# Friedel tail of the interionic potential

## Statement

**Premises.**

1. Identical ions of valence $Z$ occupy a fixed volume $\Omega$ each in a spin-unpolarised electron gas with dispersion $E_k=\hbar^2k^2/2m$, Fermi wave number $k_F=(3\pi^2Z/\Omega)^{1/3}$ and Fermi energy $E_F$. The symbol $e^2$ denotes the squared elementary charge divided by $4\pi\varepsilon_0$.
2. Each ion acts on the electrons through a local, spherical pseudopotential $v(r)$ with form factor
$$w(q)=\frac1\Omega\int v(r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r=-\frac{4\pi Ze^2}{\Omega q^2}\,c(q).$$
The core factor $c$ is real, even and smooth, with $c(0)=1$. It and each of its derivatives are bounded.
3. The energy is taken to second order in $v$. Screening is treated in the Hartree approximation, with static dielectric function $\epsilon(q)$.

**Result.** The part of the energy that depends on the ionic positions is a sum of pair potentials $\phi(r)$. Put $K=2k_F$ and $\rho=Kr$, and let $w_s=w(K)/\epsilon(K)$ be the screened form factor at $2k_F$. At zero temperature and for $\rho\to\infty$,

$$\phi(r)=A\,\frac{\cos\rho}{\rho^3}+O\!\left(\frac{\ln\rho}{\rho^4}\right),\qquad A=\frac{9\pi Z^2w_s^2}{E_F}.\tag{1}$$

At electron temperature $T$ the pair potential is a free energy, and its leading term is

$$\phi(r,T)\simeq A\,\frac{\cos\rho}{\rho^3}\,\frac{y}{\sinh y},\qquad y=\frac r\ell,\qquad \ell=\frac{\hbar^2k_F}{2\pi mk_BT}.\tag{2}$$

Equation (2) holds in the limit $\rho\to\infty$ at fixed $y$, which implies $k_BT\ll E_F$.

## Derivation

### 1. Reduction to a pair potential

Ions at positions $\mathbf R_j$ produce a potential with Fourier transform $U(\mathbf q)=\Omega w(q)\sum_je^{-i\mathbf q\cdot\mathbf R_j}$. Define the response $\Pi(q)$ so that a potential $U$ induces the density $-\Pi U$ in non-interacting electrons. In the Hartree approximation the electrons also feel the potential of the induced density $\delta n$, so $\delta n=-\Pi\,(U+4\pi e^2\delta n/q^2)$. Solving for $\delta n$ gives

$$\delta n=-\frac{\Pi}{\epsilon}\,U,\qquad \epsilon(q)=1+\frac{4\pi e^2}{q^2}\,\Pi(q).\tag{3}$$

Switch the potential on as $\lambda U$. By the Hellmann–Feynman theorem, the derivative of the energy with respect to $\lambda$ is the integral of $U$ times the density. The induced density is proportional to $\lambda$, so integration from 0 to 1 gives, in a total volume $V$,

$$E^{(2)}=-\frac1{2V}\sum_{\mathbf q\ne0}|U(\mathbf q)|^2\,\frac{\Pi}{\epsilon}.$$

Here $|U|^2$ is a double sum over ions. Its diagonal terms, like the $q=0$ part of the energy, do not depend on the positions. The other terms count each pair twice, which cancels the factor $1/2$. Adding the direct repulsion $Z^2e^2/r$ gives the transform of the pair potential:

$$\tilde\phi(q)=\frac{4\pi Z^2e^2}{q^2}-\Omega^2w^2\,\frac{\Pi}{\epsilon}=\frac{4\pi Z^2e^2}{q^2}\left[1-c^2\left(1-\frac1\epsilon\right)\right].\tag{4}$$

With $x=q/K$, the angular integration in the inverse transform leaves

$$\phi(r)=\frac{K^3}{2\pi^2\rho}\int_0^\infty x\,\tilde\phi(Kx)\,\sin\rho x\;dx.\tag{5}$$

### 2. The Lindhard function

First-order perturbation theory for plane waves with occupations $f_{\mathbf k}$ and two spin states gives

$$\Pi(q)=2\int\frac{d^3k}{(2\pi)^3}\,\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{E_{\mathbf k+\mathbf q}-E_{\mathbf k}}.$$

Taken as principal values, the two terms contribute equally, as the substitution $\mathbf k\to-\mathbf k-\mathbf q$ shows. At $T=0$, integration over angles and the substitution $u=k/k_F$ give

$$\Pi=\frac{N_F}{2x}\int_0^1u\ln\left|\frac{x+u}{x-u}\right|du,\qquad N_F=\frac{mk_F}{\pi^2\hbar^2}=\frac{3Z}{2\Omega E_F}.$$

The integrand is positive, so $\Pi>0$ and $\epsilon>1$. Its antiderivative is $\tfrac12(u^2-x^2)\ln|(x+u)/(x-u)|+xu$. Hence

$$\Pi=N_FL(x),\qquad L(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|.\tag{6}$$

The function $L$ is even and is smooth except at $x=\pm1$. It has $L(0)=1$ and $L(1)=1/2$, and it falls as $1/(3x^2)$ at large $x$. In particular, $\epsilon(K)=1+2\pi e^2N_F/K^2$.

### 3. The singular part

Equation (4) can be written as

$$\tilde\phi=4\pi Z^2e^2\left[\frac{1-c^2}{q^2}+\frac{c^2}{q^2+4\pi e^2\Pi}\right].$$

Both terms are smooth and even at $q=0$, so screening has removed the Coulomb singularity. The integrand of (5) therefore extends to an even function on the whole line, and the origin gives no end-point contribution. At large $x$ the function $x\tilde\phi$ tends to zero and its derivatives are integrable. Repeated integration by parts then shows that its smooth part contributes less than any inverse power of $\rho$. The power-law tail comes from the neighbourhood of $x=1$.

With $t=x-1$, equation (6) gives

$$L=\frac12+\frac t2\ln\frac{|t|}2+O(t^2\ln|t|).$$

By (3), the derivative of $\Pi/\epsilon$ with respect to $\Pi$ at fixed $q$ is $1/\epsilon^2$. Expanding (4) about $t=0$ thus gives the leading non-smooth term

$$\tilde\phi_{\rm sing}=-B\,t\ln|t|,\qquad B=\tfrac12\,\Omega^2N_F\,w_s^2.\tag{7}$$

The two powers of $1/\epsilon$ have turned $w^2$ into $w_s^2$. The next non-smooth terms are proportional to $t^2\ln|t|$ and $t^2\ln^2|t|$.

### 4. Transform of the singularity

For $\operatorname{Re}s>0$, the gamma integral is $\int_0^\infty t^\nu e^{-st}dt=\Gamma(\nu+1)/s^{\nu+1}$. Differentiation with respect to $\nu$ at $\nu=1$ gives

$$\int_0^\infty t\ln t\;e^{-st}\,dt=\frac{\psi(2)-\ln s}{s^2},$$

where $\psi$ is the digamma function. Put $s=\eta-i\rho$ and let the convergence parameter $\eta\to0^+$. Then $\ln s\to\ln\rho-i\pi/2$ and $s^2\to-\rho^2$, so the imaginary part tends to $-\pi/(2\rho^2)$. Because $t\ln|t|$ is odd, its transform over the whole line is $2i$ times this value:

$$\int_{-\infty}^{\infty}t\ln|t|\;e^{i\rho t}\,dt=-\frac{i\pi}{\rho^2}.\tag{8}$$

Inserting (7) in (5), with $\sin\rho x=\operatorname{Im}(e^{i\rho}e^{i\rho t})$, gives

$$\phi\simeq-\frac{K^3B}{2\pi^2\rho}\,\operatorname{Im}\!\left(-\frac{i\pi e^{i\rho}}{\rho^2}\right)=\frac{K^3B}{2\pi}\,\frac{\cos\rho}{\rho^3}.$$

Since $K^3=24\pi^2Z/\Omega$ and $B=3Z\Omega w_s^2/(4E_F)$, the amplitude is $K^3B/2\pi=9\pi Z^2w_s^2/E_F=A$.

The terms $t^2\ln|t|$ and $t^2\ln^2|t|$ are even. Their transforms are twice the real parts of the first and second $\nu$-derivatives of the gamma integral at $\nu=2$, and are of order $\rho^{-3}$ and $\rho^{-3}\ln\rho$. With the prefactor $1/\rho$ of (5) they give the remainder in (1), which completes its proof.

### 5. Finite temperature

The argument of step 1 applies to the free energy when $\Pi$ is evaluated with the Fermi function $f(E)$. This function is an average of step functions $\Theta$:

$$f(E)=\int\left(-\frac{\partial f}{\partial E'}\right)\Theta(E'-E)\,dE'.$$

Since $\Pi$ is linear in the occupations, it is the same average of zero-temperature responses with Fermi energy $E'$.

Write $E'=\mu+k_BT\xi$ and $\tau=k_BT/E_F$. The weight becomes $d\xi/[4\cosh^2(\xi/2)]$, and the Sommerfeld expansion gives the chemical potential $\mu=E_F[1+O(\tau^2)]$. To first order in $\tau$, each member of the average has its singularity at $x=\sqrt{E'/E_F}=1+\tau\xi/2$.

For $t$ of order $\tau$, $\Pi$ differs from $N_F/2$ by a relative amount of order $\tau\ln\tau$. This vanishes in the limit considered, so the linearisation leading to (7) stands, with the same $B$. Shifting $t$ by $\tau\xi/2$ multiplies (8) by $e^{i\sigma\xi}$, where $\sigma=\rho\tau/2$. The substitution $u=e^\xi$ turns the average into a beta integral:

$$\int_{-\infty}^\infty\frac{e^{i\sigma\xi}\,d\xi}{4\cosh^2(\xi/2)}=\int_0^\infty\frac{u^{i\sigma}\,du}{(1+u)^2}=\Gamma(1+i\sigma)\,\Gamma(1-i\sigma)=\frac{\pi\sigma}{\sinh\pi\sigma}.$$

Finally, $\pi\sigma=2\pi mk_BTr/(\hbar^2k_F)=y$, which proves (2).

## Consequence for close-packed stackings

Take rigid triangular layers with neighbour distance $d$, area per atom $S=\sqrt3\,d^2/2$ and spacing $h=\Omega/S$. Successive layers are shifted by $\pm\mathbf b$, where $\mathbf b$ joins a site to the centre of an adjacent triangle. Three equal shifts restore alignment.

Poisson summation over the reciprocal vectors $\mathbf g$ of a layer gives the energy of an atom with a layer at height $z$ and lateral offset $\mathbf b'$:

$$W=\frac1S\sum_{\mathbf g}e^{i\mathbf g\cdot\mathbf b'}\int_{-\infty}^\infty\frac{dp}{2\pi}\,\tilde\phi\!\left(\sqrt{g^2+p^2}\right)e^{ipz}.\tag{9}$$

Let $D_n$ be $W$ for an aligned layer minus $W$ for a shifted layer at $z=nh$. The term $\mathbf g=0$ cancels. The six shortest vectors have length $g=4\pi/(\sqrt3\,d)$ and phases $\pm2\pi/3$, so their weight in $D_n$ is $6-(-3)=9$.

Suppose that $g<K<\sqrt3\,g$. The longer vectors then miss the singularity, and their terms fall faster than any power of $z$. The shortest meet it at $p=\pm\kappa$, with $\kappa=\sqrt{K^2-g^2}$, where $t\simeq\kappa(|p|-\kappa)/K^2$. By (7) and (8), the integral in (9) tends to $-B\kappa\sin(\kappa z)/(Kz)^2$. Therefore, at large $n$,

$$D_n\simeq-D\,\frac{\sin n\theta}{n^2},\qquad\theta=\kappa h,\qquad D=\frac{18\pi A\kappa}{SK^5h^2}.\tag{10}$$

The thermal shift of step 5 moves $\kappa$ by $K^2\tau\xi/(2\kappa)$. It thus multiplies (10) by $y_n/\sinh y_n$, with $y_n=nhK/(\kappa\ell)$.

Layers $n$ spacings apart are aligned in fcc when $n$ is a multiple of 3, and in hcp when $n$ is even. An intrinsic stacking fault reverses one shift of the fcc sequence. The $n$ layer pairs of separation $n$ that span it then have offset $(n-2)\mathbf b$ instead of $n\mathbf b$. The hcp–fcc energy per atom, $\Delta E=E_{\rm hcp}-E_{\rm fcc}$, and the fault energy per area, $\gamma$, are consequently

$$\Delta E=\sum_{j\ge1}(D_{2j}-D_{3j}),\qquad \gamma=\frac1S\sum_{j\ge1}\left[(3j-1)D_{3j-1}-3jD_{3j}\right].\tag{11}$$

Define their *tail values* by using (10) for every $n\ge2$. The coefficient of $nD_n$ in $\gamma S$ equals $-\cos(2\pi n/3)-\sin(2\pi n/3)/\sqrt3$. Apply the product formulas for sines and cosines, followed by the series $\sum_{n\ge1}\sin(nu)/n=(\pi-u)/2$ and $\sum_{n\ge1}\cos(nu)/n=-\ln[2\sin(u/2)]$, both for $0<u<2\pi$. For $T=0$ and $4\pi/3<\theta<2\pi$ the result is

$$\gamma_{\rm tail}=\frac DS\left[\pi-\frac\theta2+\frac1{2\sqrt3}\ln\left|\frac{\sin(\theta/2+\pi/3)}{\sin(\theta/2-\pi/3)}\right|\right].\tag{12}$$

The contribution of the six shortest vectors to $\Delta E$ also follows without the asymptotic step. Poisson summation over $j$ in (11), in which the two $z=0$ terms cancel, gives

$$\Delta E_1=\frac9{2\Omega}\sum_{l=-\infty}^{\infty}\left[\tfrac12\tilde\phi(q_{l/2})-\tfrac13\tilde\phi(q_{l/3})\right],\qquad q_\nu=\sqrt{g^2+(2\pi\nu/h)^2}.\tag{13}$$

## Illustration: a model of aluminium

Assume a valence $Z$ = 3, an fcc lattice constant $a$ = 4.0 Å and an empty-core pseudopotential of assumed radius $r_c$ = 0.6 Å. This potential vanishes for $r<r_c$ and equals $-Ze^2/r$ outside, so $c(q)=\cos qr_c$. The mass $m$ is that of the free electron. All stackings share $\Omega=a^3/4$, $d=a/\sqrt2$ and $h=a/\sqrt3$. The following numbers belong to this model.

| Quantity | Value |
|---|---|
| $k_F$ | 1.77 Å⁻¹ |
| $E_F$ | 11.9 eV |
| $\epsilon(2k_F)$ | 1.17 |
| $w_s$ | 1.22 eV |
| $A$ | 31.5 eV |
| $K/g$ | 1.38 |
| $\theta/\pi$ | 1.79 |
| $D$ | 0.212 eV |

The conditions $g<K<\sqrt3\,g$ and $4\pi/3<\theta<2\pi$ are met. At $T=0$, equations (10) and (11) give the tail value $\Delta E_{\rm tail}$ = 35 meV per atom, while the unexpanded sum (13) gives $\Delta E_1$ = 32 meV per atom. Both are positive and place fcc below hcp. Equation (12) gives the fault energy $\gamma_{\rm tail}$ = 103 mJ/m².

How well does the tail alone predict the preferred stacking when the electron density changes? The plot compares $\Delta E_{\rm tail}$ with the unexpanded sum $\Delta E_1$ at $T=0$ as $Z$ varies continuously, with $a$ = 4.0 Å and $r_c$ = 0.6 Å held fixed. Both favour fcc around $Z$ = 3, but the tail value changes sign at $\theta=2\pi$, where $Z$ = 3.53, and favours hcp just beyond it.

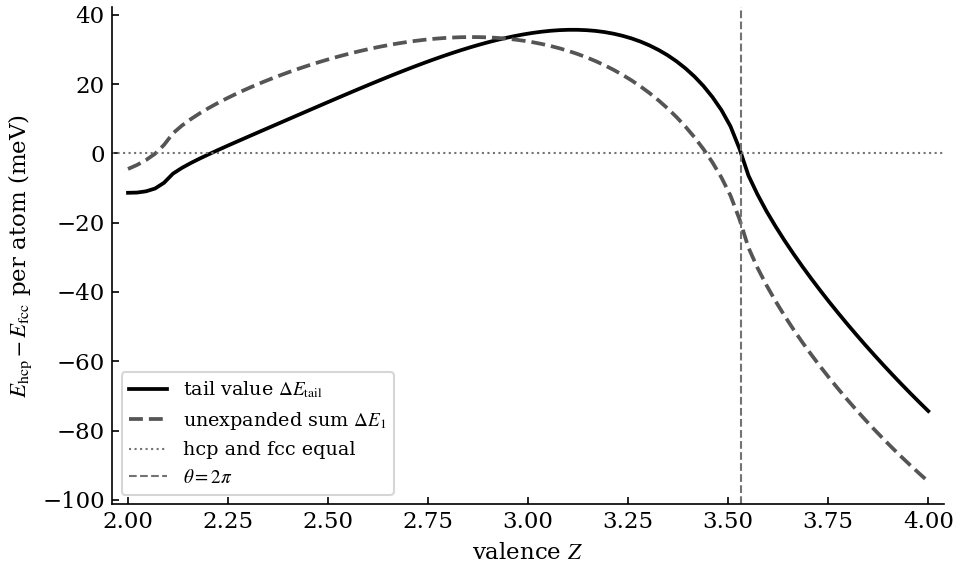

At an electron temperature of 300 K, with the ions held fixed, the damping length is $\ell$ = 83.1 Å and $y_1$ = 0.0403. Inserting the factors $y_n/\sinh y_n$ in (11) changes $\gamma_{\rm tail}$ by a relative amount of −1.2 × 10⁻⁴.